Fermi-level enhancement of the regrowth velocity

Statement

An amorphous layer regrows on its crystal through defects at the interface. Each defect is either neutral (D⁰) or singly negative (D⁻), and both kinds crystallise atoms at the same rate. At temperature T the velocity v in doped material and the velocity v_i in intrinsic material are related by

v/v_i = [1 + g exp((E_F − E_m)/kT)] / [1 + g exp((E_Fi − E_m)/kT)].   (1)

If the electrons are nondegenerate, this becomes linear in the electron concentration n:

v/v_i = (1 + β n/n_i)/(1 + β), with β = g exp((E_Fi − E_m)/kT).   (2)

Conventions

E_F is the Fermi level, and E_Fi and n_i are the Fermi level and electron concentration of the intrinsic crystal at the same T. All of them are taken on the crystal side of the interface, on one energy scale fixed to the band edges. E_m is the level of the defect: the free energy of D⁻ minus that of D⁰, with the electronic degeneracies counted separately. These degeneracies are Z₋ and Z₀, and g = Z₋/Z₀. The abbreviation

y = g exp((E_F − E_m)/kT)

is used throughout, and y_i is its value at E_F = E_Fi, so that y_i = β.

Let N₀ and N₋ be the numbers of neutral and negative defects per interface area. If each defect crystallises ν atoms per unit time and each atom adds a volume Ω to the crystal, then

v = Ω ν (N₀ + N₋).   (3)

Both proofs take Ω and ν to be the same in doped and intrinsic material. What remains is to find how N₀ + N₋ depends on E_F.

First derivation: counting the states of an interface site

The interface has N_s independent sites per area. A site is defect-free, or holds D⁰, or holds D⁻. Take the defect-free site as the zero of free energy. D⁰ then costs G₀ and has the same number of electrons, while D⁻ costs G₀ + E_m and has one electron more. The sites exchange electrons with the crystal at chemical potential E_F, so the grand partition function of one site is

Ξ = 1 + Z₀ exp(−G₀/kT) + Z₋ exp(−(G₀ + E_m − E_F)/kT).

With q = Z₀ exp(−G₀/kT), the last term equals q y, and

Ξ = 1 + q(1 + y).

The probability that a site holds a defect of either charge is the sum of the last two terms divided by Ξ. Hence

N₀ + N₋ = N_s q(1 + y)/[1 + q(1 + y)].

G₀ does not depend on doping, so q is the same in the intrinsic material. Dividing the two velocities given by (3) yields

v/v_i = [(1 + y)/(1 + y_i)] · [1 + q(1 + y_i)]/[1 + q(1 + y)].

For dilute defects, q(1 + y) ≪ 1 and q(1 + y_i) ≪ 1, the second factor tends to 1. The first factor is (1).

Second derivation: stationary rates of creation and charging

Neutral defects are created at a rate J per area, and each is annihilated at a rate λ. A neutral defect captures an electron at a total rate C, and a negative defect emits one at a total rate X. The defects travel with the interface, so its motion adds no loss term:

dN₀/dt = J − λN₀ − C N₀ + X N₋,
dN₋/dt = C N₀ − X N₋.

In the stationary state the second line gives N₋ = (C/X) N₀. Adding the two lines gives N₀ = J/λ. Therefore

N₀ + N₋ = (J/λ)(1 + C/X).   (4)

The ratio C/X follows from the individual transitions. Let k label a single-electron band state, spin included, with energy E_k and occupation f_k. Capture from k has the coefficient c_k and needs a filled state; emission into k has the coefficient e_k and needs an empty one:

C = Σ c_k f_k,   X = Σ e_k (1 − f_k).

Each transition exchanges its energy difference with a lattice at temperature T. Detailed balance between "electron in k, defect neutral" and "k empty, defect negative" requires

Z₀ exp(−E_k/kT) c_k = Z₋ exp(−E_m/kT) e_k,

which gives c_k = e_k g exp((E_k − E_m)/kT). The carriers follow the Fermi–Dirac distribution, for which

f_k = (1 − f_k) exp((E_F − E_k)/kT).

In the product c_k f_k the energy E_k cancels:

c_k f_k = e_k (1 − f_k) g exp((E_F − E_m)/kT) = y e_k (1 − f_k).

Summing over k gives C = yX, whatever the band structure and the coefficients e_k. Equation (4) becomes N₀ + N₋ = (J/λ)(1 + y). With J/λ unchanged by doping, (3) gives v/v_i = (1 + y)/(1 + y_i), which is (1).

The linear form

Let E_C be the conduction band edge and N_C the effective density of states. For nondegenerate electrons

n = N_C exp(−(E_C − E_F)/kT),   n_i = N_C exp(−(E_C − E_Fi)/kT).

With N_C and E_C unchanged by doping, division gives n/n_i = exp((E_F − E_Fi)/kT). Hence y = β n/n_i, and (1) becomes (2). The slope of v/v_i against n/n_i is s = β/(1 + β), and the intercept is 1 − s. Solving for the level gives

E_m − E_Fi = kT ln[g(1 − s)/s].

For degenerate electrons in a parabolic band, n = N_C F(η), where η = (E_F − E_C)/kT and F is the Fermi–Dirac integral of order 1/2, normalised so that F(η) → exp(η) for η → −∞. Since 1/(exp(x − η) + 1) < exp(η − x), it follows that F(η) < exp(η). With the intrinsic crystal still nondegenerate, exp((E_F − E_Fi)/kT) is then larger than n/n_i. At a given n, (1) therefore yields a larger velocity than (2).

Example: a model of arsenic-doped germanium

The temperature is 350 °C, or 623.15 K, so kT = 53.7 meV. The model uses these assumed parameters: n_i = 2 × 10¹⁷ cm⁻³, N_C = 3 × 10¹⁹ cm⁻³, E_m − E_Fi = 0.1 eV, and g = 0.5, the value for a neutral spin doublet and a negative spin singlet. All arsenic counted in the donor concentration N_D is ionised, and the bands are flat up to the interface. The results belong to this model.

The level gives β = 0.0777. For nondegenerate carriers, neutrality n − p = N_D and np = n_i² (p is the hole concentration) give

n = N_D/2 + √(N_D²/4 + n_i²).

For N_D = 3 × 10¹⁸ cm⁻³ this gives n/n_i = 15.1, and (2) gives v/v_i = 2.01.

With Fermi–Dirac statistics for the electrons and nondegenerate holes, neutrality reads

N_C F(η) − n_i² exp(−η)/N_C = N_D,

and E_F − E_Fi = kT[η + ln(N_C/n_i)]. The same donor concentration then gives E_F − E_Fi = 0.148 eV, and (1) gives v/v_i = 2.05.

For N_D = 3 × 10¹⁹ cm⁻³, (2) gives 11.7, whereas (1) with Fermi–Dirac statistics gives 16.2. The linear form is lower by 27.8 percent.

The curve from (1) with Fermi–Dirac statistics bends upwards, away from the nearly straight curve of the linear form (2), as the donor concentration grows. Both show v/v_i against N_D at 350 °C, with n_i = 2 × 10¹⁷ cm⁻³, N_C = 3 × 10¹⁹ cm⁻³, E_m − E_Fi = 0.1 eV and g = 0.5 held fixed.

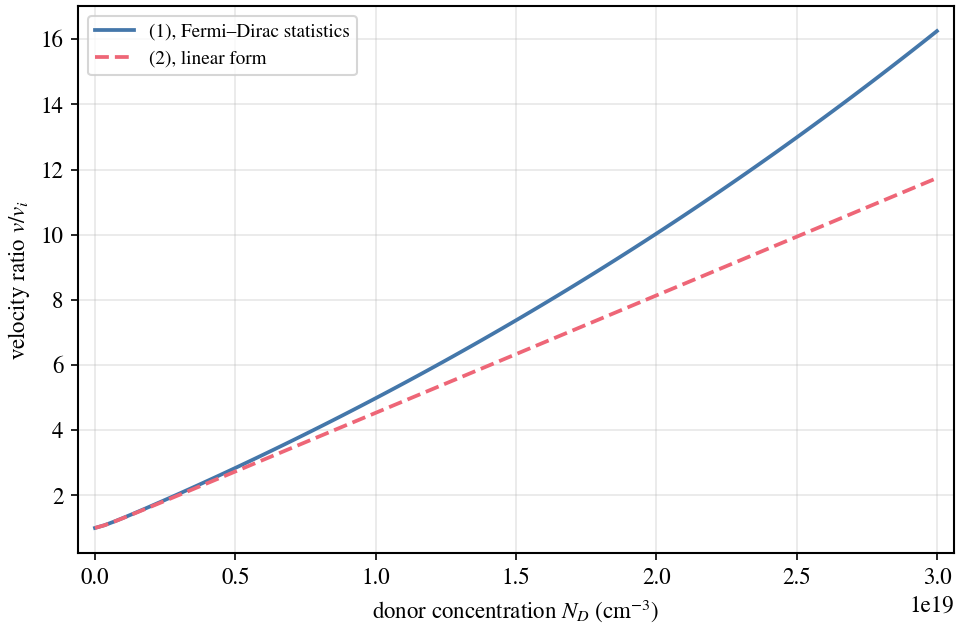

Consequences

Differentiating ln(1 + y) gives

d ln v/dE_F = φ/kT, with φ = y/(1 + y) = N₋/(N₀ + N₋).

The logarithmic slope thus measures the fraction of defects that are negative. Since φ < 1, integration from E_Fi upwards shows that v/v_i stays below exp((E_F − E_Fi)/kT) when E_F > E_Fi.

If neutral and negative defects crystallise atoms at different rates ν₀ and ν₋, (3) becomes v = Ω(ν₀N₀ + ν₋N₋). Since N₋/N₀ = y, equation (1) keeps its form with g replaced by gν₋/ν₀. A measured slope s then fixes the product (gν₋/ν₀) exp((E_Fi − E_m)/kT), not its factors separately.

What each route assumes

Both routes assume two charge states, a crystallisation rate per defect that is independent of charge and doping, a level E_m fixed relative to the band edges, and band electrons in equilibrium at E_F.

The first route also assumes that the interface sites are independent and in full thermal equilibrium, that G₀ is unaffected by doping, and that defects are dilute. It makes no assumption about the path by which a defect forms, so charged defects may form directly.

The second route also assumes a stationary state, creation and annihilation through the neutral state alone, rates J and λ unaffected by doping and by the number of defects present, and detailed balance for each electron transition. It does not require J/λ to equal the equilibrium concentration of neutral defects, and it holds for any ratio of λ to C.